# Subject: Use the laser for the argon temperature

Hi Nilufar,

You asked whether you can get the gas temperature to 1 % from the width of the emitted 811.5 nm argon line, looking through 10 cm of plasma. No: measure the line in absorption with a weak scanned laser instead.

The thermometer works because moving atoms Doppler-shift their light, so a hotter gas gives a broader line, with $T$ proportional to the width squared. Anything else that broadens the line passes for heat. I calculated three such effects separately for argon at 500 K. The black dots mark rough values for your kind of discharge, and all three vertical scales are the same.

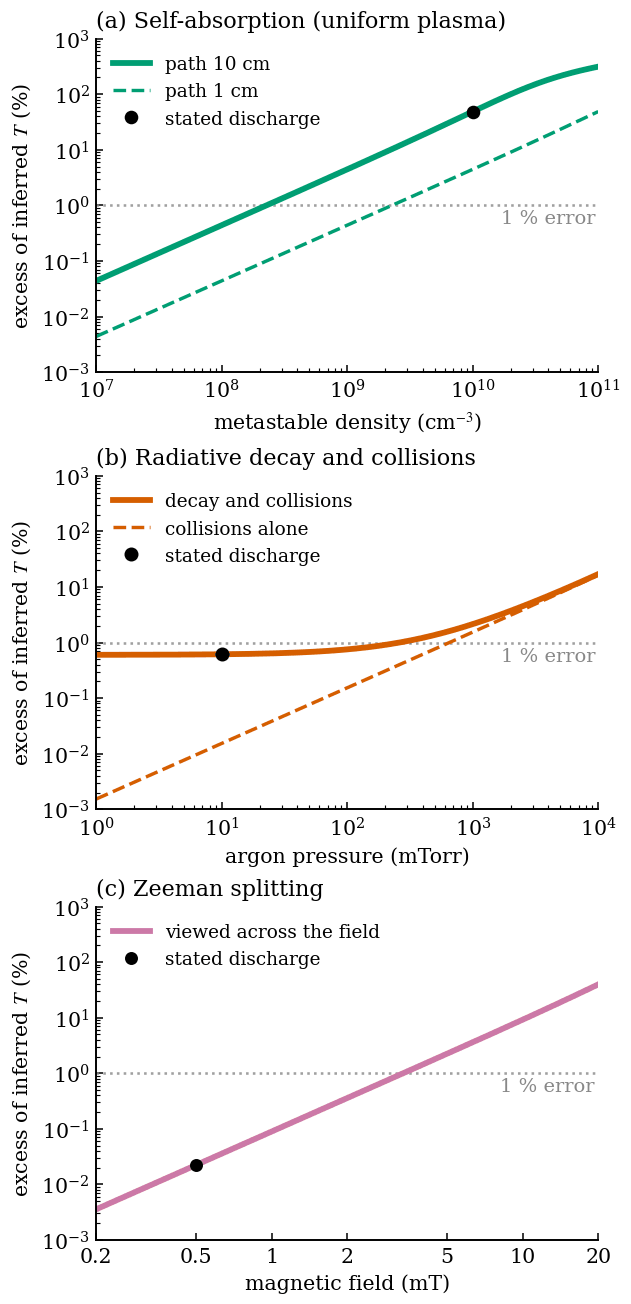

## One large error, two small ones

Start with the dot in (a) and take its height as a percentage of 500 K. That is how much too hot the gas would appear, and it comes to more than 200 K. The cause is self-absorption: argon atoms in the metastable lower level of the line reabsorb its light. They do so most strongly at line centre, which flattens the top and moves the half-height points outwards.

The dots in (b) and (c) both lie below the dotted 1 % line, so neither effect should decide how you build the experiment:

- **Pressure:** pumping below 10 mTorr gains you nothing. The solid orange curve is already flat there, held up by the finite lifetime of the upper level, while the collisions (dashed) contribute far less. You have room upwards, to roughly 250 mTorr, before this error reaches 1 %.
- **Magnetic field:** your stray 0.5 mT is harmless, but don't put a strong magnet nearby. Follow the pink line from 0.5 to 5 mT: ten times the field gives about a hundred times the error. The limit of 1 % comes a little above 3 mT.

## Could a shorter path save the emission method?

Compare the two teal curves. The dashed one is the solid one moved a factor of ten to the right, because self-absorption depends only on metastable density times path length. One crossing therefore gives the limit for any path. The solid curve meets the dotted line slightly above $2\times10^8$ cm$^{-3}$, so at your density of $10^{10}$ cm$^{-3}$ the longest path allowed is about

$$L \approx \frac{2\times10^{8}\ \mathrm{cm^{-3}}\times 10\ \mathrm{cm}}{10^{10}\ \mathrm{cm^{-3}}} = 0.2\ \mathrm{cm}.$$

Two millimetres of plasma is hardly a practical source. Even 1 cm is too long, as the dashed curve shows at the same density.

Nor would I keep the 10 cm path and divide out the error read from (a). That curve assumes a uniform plasma and leaves out the re-emission of absorbed light, which makes the real broadening somewhat smaller at your dot. Cooler or dimmer outer layers would change it again. The curve is good enough to reject the method, but not to correct it to 1 %.

With the laser, absorption becomes the signal. Record the incident intensity $I_0$ and the transmitted intensity $I$, subtract the plasma's own glow, and plot $-\ln(I/I_0)$ against frequency. This quantity is proportional to the absorption cross-section at each frequency. More metastables or a longer path make the curve taller without making it wider, so the error in (a) drops out, and you can keep your 10 cm.

The small errors in (b) and (c) remain. At your dots they add up to less than 1 %, and nearly all of that is the lifetime contribution, which you can include in the fit.

So book the laser, and leave the pump and the field as they are.

Best,
Tomasz